Question: Does the orientation dependence of radical oxidation disappear once the oxide is thick?

I am modelling the oxidation of a silicon fin by oxygen atoms. I take the top as a (100) face and the sidewall as a (110) face, with different interface rate constants k₁₀₀ and k₁₁₀. In the linear-parabolic law the growth rate at oxide thickness X is proportional to 1/(1/k + X/D), where D is the diffusivity of the oxidant, so the ratio of the rates on two faces tends to one as X grows.

My radicals, however, are also lost inside the oxide by a first-order process, with a decay length L. For X ≫ L most of them do not reach the silicon. Does that make the growth transport-limited, so that k drops out again? If not, what is the limiting ratio, and what does it imply for the thicknesses on the top and the sidewall after a given time?

Answer

With first-order loss, k does not drop out. Under the premises below, the ratio of the sidewall growth rate to the top growth rate, taken at equal thickness, tends for X ≫ L to

R∞ = (1/k₁₀₀ + L/D)/(1/k₁₁₀ + L/D).

For finite L this differs from one whenever the two rate constants differ. At equal time the same contrast appears as a thickness difference that tends to L ln R∞.

1. Premises and conventions

(a) Each face is a plane and is treated in one dimension, independently of the other face. The corners of the fin are outside the model. The coordinate x runs from the outer surface of the oxide, x = 0, to the interface with the silicon, x = X. Fluxes are positive towards the silicon.

(b) There is one oxidant, a neutral oxygen atom, with concentration C(x) in the oxide. Its flux obeys Fick's law, J = −D dC/dx, with constant D.

(c) Radicals are lost in the oxide at the rate C/τ per unit volume, with a constant lifetime τ. The products of this loss do not oxidise silicon. The decay length is defined as L = √(Dτ).

(d) The interface consumes radicals at the rate F = kCᵢ per unit area, where Cᵢ = C(X). The constant k has the dimension of a velocity and does not depend on thickness or time. Each radical consumed adds one oxygen atom to an oxide that holds N oxygen atoms per unit volume, so the growth rate is G = dX/dt = F/N.

(e) The gas holds the concentration just inside the outer surface at a constant value, C(0) = C₀.

(f) We take C₀ ≪ N and treat the profile as quasi-steady: at each instant it is the steady profile for a fixed oxide of the current thickness.

(g) The quantities D, τ, N and C₀ are the same on both faces, and the orientation enters through k. For the direction of the inequalities we assume k₁₁₀ > k₁₀₀.

Section 7 relaxes the conditions on the supply in (e) and (g). Two abbreviations are used throughout:

λ = D/k,  u = X/L.

The length λ is the oxide thickness whose diffusion resistance λ/D equals the interface resistance 1/k. The face with the larger k has the smaller λ, so λ₁₀₀ > λ₁₁₀.

2. The radical profile

In a steady state, the flux entering a slab of thickness dx exceeds the flux leaving it by the amount lost inside, so dJ/dx = −C/τ. Inserting Fick's law and L² = Dτ gives

d²C/dx² = C/L².  (1)

At the interface the arriving diffusive flux equals the flux consumed. The boundary conditions are therefore

C(0) = C₀,  −D dC/dx = kC at x = X.  (2)

Two independent solutions of (1) are the hyperbolic cosine and sine of (X − x)/L, so the general solution is

C(x) = a cosh[(X − x)/L] + b sinh[(X − x)/L].

At x = X the sine vanishes and the cosine is one, which gives a = Cᵢ. The flux is

J(x) = (D/L){a sinh[(X − x)/L] + b cosh[(X − x)/L]},

and at x = X it equals Db/L. The interface condition in (2) then reads Db/L = kCᵢ, or b = (L/λ)Cᵢ. Hence

C(x) = Cᵢ{cosh[(X − x)/L] + (L/λ) sinh[(X − x)/L]}.  (3)

At the outer surface the concentration and the flux are

C(0) = Cᵢ[cosh u + (L/λ) sinh u],
J(0) = (D/L)Cᵢ[sinh u + (L/λ) cosh u].  (4)

Setting C(0) = C₀ fixes the one remaining constant:

Cᵢ = λC₀/(λ cosh u + L sinh u).  (5)

3. The growth rate

The interface consumes F = kCᵢ = DCᵢ/λ. With (5) and G = F/N,

G = (DC₀/N)/(λ cosh u + L sinh u)
  = (C₀/N)/[(1/k) cosh(X/L) + (L/D) sinh(X/L)].  (6)

Removing the loss means letting L → ∞ at fixed X. Then cosh u → 1 and L sinh u → X, and (6) becomes

G = (C₀/N)/(1/k + X/D),  (7)

which is the linear-parabolic law of the question.

With the loss present, the fraction of the entering radicals that react at the interface follows from dividing F = DCᵢ/λ by J(0) in (4):

F/J(0) = 1/[cosh u + (λ/L) sinh u].

This is smaller than 1/cosh u, so for X ≫ L most radicals are indeed lost on the way. In that limit cosh u and sinh u both approach ½ exp(u), and (6) takes the asymptotic form

G ≈ (2C₀/N) exp(−X/L)/(1/k + L/D).  (8)

In (7) the thickness appears in a term that is added to 1/k and eventually outgrows it. In (8) the thickness appears in a factor that multiplies the whole expression. That factor is the same on both faces at equal X and cancels from their ratio, while the factor containing k remains.

4. The ratio at equal thickness

Define R(X) = G₁₁₀(X)/G₁₀₀(X), with both rates evaluated at the same thickness and hence, in general, at different times. By premise (g) the prefactor DC₀/N in (6) cancels. Dividing the numerator and the denominator by cosh u gives

R(X) = (λ₁₀₀ + L tanh u)/(λ₁₁₀ + L tanh u).  (9)

The same ratio formed from the loss-free law (7) is

R_LP(X) = (λ₁₀₀ + X)/(λ₁₁₀ + X).  (10)

Thus (9) is (10) with X replaced by the effective thickness L tanh(X/L). This effective thickness starts out as X and rises monotonically, but it saturates at L. Both ratios start from λ₁₀₀/λ₁₁₀ = k₁₁₀/k₁₀₀ at X = 0. As X → ∞, (10) tends to one. In (9), tanh u → 1, which leaves

R∞ = (λ₁₀₀ + L)/(λ₁₁₀ + L) = (1/k₁₀₀ + L/D)/(1/k₁₁₀ + L/D).  (11)

This is the residual orientation contrast. It equals the ratio that the linear-parabolic law gives at the thickness X = L. No step has used a property of the (110) face other than its rate constant, so for a (111) face under the same premises the limit is (1/k₁₀₀ + L/D)/(1/k₁₁₁ + L/D).

To see how much of the initial contrast survives, subtract one from (11) and divide the numerator and the denominator by λ₁₁₀:

R∞ − 1 = (λ₁₀₀ − λ₁₁₀)/(λ₁₁₀ + L) = (k₁₁₀/k₁₀₀ − 1)/(1 + k₁₁₀L/D).  (12)

The surviving fraction of the initial excess over one is therefore 1/(1 + k₁₁₀L/D). For k₁₁₀L/D ≪ 1 this fraction is close to one, and the rates keep nearly the ratio of the rate constants at every thickness. For k₁₁₀L/D ≫ 1 the fraction is small, and the thick-oxide rates are nearly equal for a given ratio k₁₁₀/k₁₀₀.

The condition X ≫ L can be made quantitative. From (9),

R − 1 = (λ₁₀₀ − λ₁₁₀)/(λ₁₁₀ + L tanh u),

which falls monotonically as u grows. Dividing this by (12) and subtracting one gives

(R − R∞)/(R∞ − 1) = L(1 − tanh u)/(λ₁₁₀ + L tanh u).

The right side is positive, and dropping the positive term λ₁₁₀ from its denominator increases it to coth u − 1 = 2/[exp(2u) − 1]. Hence, for X > 0,

0 < (R − R∞)/(R∞ − 1) < 2/[exp(2X/L) − 1].  (13)

This bound contains neither rate constant. Its value is 0.037 at X = 2L and 0.0050 at X = 3L.

5. Why the interface still matters

The role of k can be isolated by writing the solution of (1) in terms of its two end values, C₀ and Cᵢ:

C(x) = {C₀ sinh[(X − x)/L] + Cᵢ sinh(x/L)}/sinh u.

Differentiating and setting x = X gives the flux that the oxide delivers to the interface,

J(X) = Fₛ − vCᵢ,  with  Fₛ = DC₀/(L sinh u),  v = (D/L) coth u.

Here Fₛ is the flux that a perfectly absorbing interface, one with Cᵢ = 0, would receive. The term vCᵢ is the flux that a nonzero interface concentration drives back into the oxide, and v is the velocity associated with that return. Equating J(X) to kCᵢ gives Cᵢ = Fₛ/(k + v), and so

F = Fₛ · k/(k + v).  (14)

Inserting Fₛ and v reproduces (6). The first factor in (14) describes transport and does not contain k. The second is the share of Fₛ that the reaction takes in competition with the return into the oxide. Growth becomes independent of k when this share approaches one, that is, when k ≫ v. The smallness of Fₛ does not enter that condition.

Without loss, v = D/X. A radical that leaves the interface must then cross the whole oxide to be removed, v tends to zero with growing thickness, and the share tends to one on both faces. With loss, a radical that leaves the interface can be removed in the oxide nearby, and v cannot fall below D/L because coth u > 1. The share then tends to k/(k + D/L), which is different on the two faces. The quotient of the two limiting shares is (11).

6. Comparison at equal time

The top and the sidewall of one fin are exposed for the same time, so their thicknesses require the integral of (6). Take X = 0 at t = 0 on both faces and define

β = λ/L,  t₀ = NL²/(DC₀),  s = t/t₀.

The time scale t₀ is common to both faces. With dX = L du, equation (6) separates into

(β cosh u + sinh u) du = ds,

and integration from the origin gives

s = β sinh u + cosh u − 1.  (15)

One consequence concerns the times needed to reach the same thickness. Dividing (15) by sinh u and using (cosh u − 1)/sinh u = tanh(u/2), we find

t₁₀₀/t₁₁₀ = [λ₁₀₀ + L tanh(u/2)]/[λ₁₁₀ + L tanh(u/2)] = R(X/2).  (16)

The ratio of these times therefore also tends to R∞.

To invert (15), put y = exp(u), so that sinh u = (y − 1/y)/2 and cosh u = (y + 1/y)/2. Multiplying by 2y gives the quadratic

(1 + β)y² − 2(1 + s)y + (1 − β) = 0.

The product of its roots is (1 − β)/(1 + β), which is less than one in magnitude. The required root has y ≥ 1, so it is the larger one, and

X(t) = L ln{[1 + s + √(s² + 2s + β²)]/(1 + β)}.  (17)

At s = 0 the argument of the logarithm is one, as the initial condition demands. For s much larger than both 1 and β, the square bracket approaches 2s and the growth is logarithmic:

X ≈ L ln[2s/(1 + β)].  (18)

Subtracting (18) for the top from (18) for the sidewall removes s. The thickness difference ΔX = X₁₁₀ − X₁₀₀ thus has the limit

ΔX∞ = L ln[(1 + β₁₀₀)/(1 + β₁₁₀)] = L ln R∞.  (19)

Differentiating (17) gives the growth rate as a function of time,

dX/dt = (L/t₀)/√(s² + 2s + β²).  (20)

Since β₁₁₀ < β₁₀₀, the sidewall grows faster at every finite time, and ΔX rises monotonically from zero towards (19). The ratio of the two rates (20) tends to one as s → ∞. So does the ratio of the two thicknesses, because their difference is bounded while each grows without bound.

These limits are consistent with (11). At late times the sidewall oxide is thicker by L ln R∞, so its exponential factor in (8) is smaller by exp(−ΔX∞/L) = 1/R∞. This cancels the advantage R∞ that it has at equal thickness.

For comparison, integrating the loss-free law (7) gives X² + 2λX = 2DC₀t/N, or

X = √(λ² + 2DC₀t/N) − λ.

At long times the square roots for the two faces approach each other, and the thickness difference tends to λ₁₀₀ − λ₁₁₀. Applying ln(1 + z) < z, valid for z > 0, to (19) with z = R∞ − 1 from (12) gives

ΔX∞ < (λ₁₀₀ − λ₁₁₀) · L/(λ₁₁₀ + L) < λ₁₀₀ − λ₁₁₀.  (21)

For the same D and the same rate constants, the loss therefore preserves a rate contrast at equal thickness and yet reduces the limiting thickness difference at equal time.

7. Dependence on the radical supply

Replace premise (e) by a finite transfer rate across the outer surface,

J(0) = h[C* − C(0)],

where h is a transfer coefficient and C* is the surface concentration at which the net transfer vanishes. Take both to be the same on the two faces, and define μ = D/h. Equations (3) and (4) still hold, since they were obtained without the condition at x = 0. Substituting (4) into C* = C(0) + J(0)/h gives

C* = (Cᵢ/λ)[(λ + μ) cosh u + (L + λμ/L) sinh u],

and therefore

G = (DC*/N)/[(λ + μ) cosh u + (L + λμ/L) sinh u].  (22)

For u ≫ 1 the denominator approaches ½ exp(u) times the sum of the two coefficients, and that sum factorises:

λ + μ + L + λμ/L = (λ + L)(1 + μ/L).

The factor 1 + μ/L is common to the two faces and cancels from their ratio. The limit (11) thus holds for any positive h.

Now return to fixed surface concentrations, but let the value on the sidewall be g times the value on the top. The rate (6) is proportional to C₀, so the limiting ratio at equal thickness becomes gR∞. In (18) the sidewall value of s is multiplied by g, so the limiting thickness difference becomes L ln(gR∞). A supply ratio g = 1/R∞ makes this difference vanish even though the rate constants are unequal.

8. Numerical illustration: a model fin

All parameters here are assumed values of a model oxide on a model fin, and the results belong to that model. Premises (a) to (g) apply, with

D = 10⁻⁸ cm²/s,
L = 2 nm,
k₁₀₀ = 0.04 cm/s on the top,
k₁₁₀ = 0.06 cm/s on the sidewall,
C₀ = 10¹⁷ cm⁻³,
N = 4 × 10²² cm⁻³.

These give C₀/N = 2.5 × 10⁻⁶, in keeping with premise (f), a lifetime τ = L²/D = 4.0 × 10⁻⁶ s and a time scale t₀ = 1.60 s. The interface lengths are λ₁₀₀ = 2.50 nm and λ₁₁₀ = 1.67 nm.

The rate ratio starts at k₁₁₀/k₁₀₀ = 1.500. With k₁₁₀L/D = 1.20, equation (12) says that a fraction 0.455 of the initial excess survives, and the residual contrast is

R∞ = 1.227.

Equations (9) and (10) give the following sidewall-to-top ratios at equal thickness:

X = 1 nm:  1.322 with loss,  1.312 without loss
X = 2 nm:  1.261 with loss,  1.227 without loss
X = 4 nm:  1.232 with loss,  1.147 without loss
X = 8 nm:  1.227 with loss,  1.086 without loss
X = 16 nm:  1.227 with loss,  1.047 without loss

The thickness X, taken equal on the two faces, is varied continuously in the plot of the ratios (9) and (10), with L = 2 nm, λ₁₀₀ = 2.50 nm and λ₁₁₀ = 1.67 nm held fixed. Both curves start at k₁₁₀/k₁₀₀ = 1.500, but with loss the ratio levels off at R∞ = 1.227 within a few decay lengths. Without loss it passes through that value at X = L and keeps falling towards one.

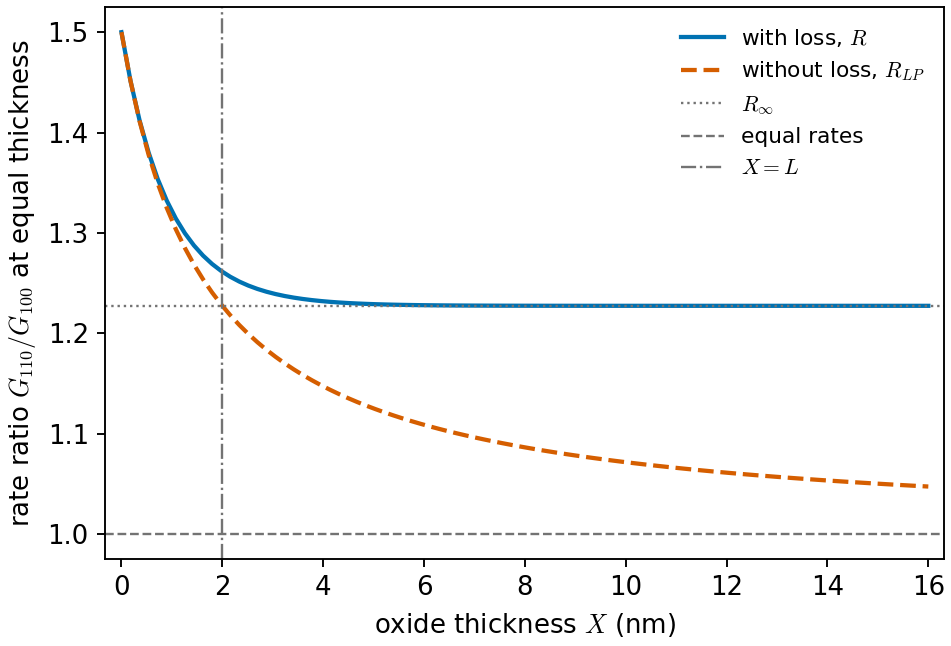

Take a target thickness of 8 nm on the top. At that thickness the return velocity in (14) is v = 0.0500 cm/s, which lies between the two rate constants. The reaction takes a share 0.444 of Fₛ on the top and 0.545 on the sidewall. By (6), the growth rates at this thickness are 0.0203 nm/s and 0.0250 nm/s respectively.

By (15), the top reaches the target after 96.7 s, whereas the sidewall passes it after 78.5 s. The ratio of these times is 1.232, as given by (16).

When the top reaches the target, (17) puts the sidewall oxide at 8.409 nm. The thickness ratio is then 1.051, and the ratio of the simultaneous growth rates from (20) is 1.0001. The sidewall oxide is thicker by 0.4095 nm, compared with the limit L ln R∞ = 0.4096 nm. Without the loss, the same diffusivity and rate constants would give a limiting difference of 0.8333 nm.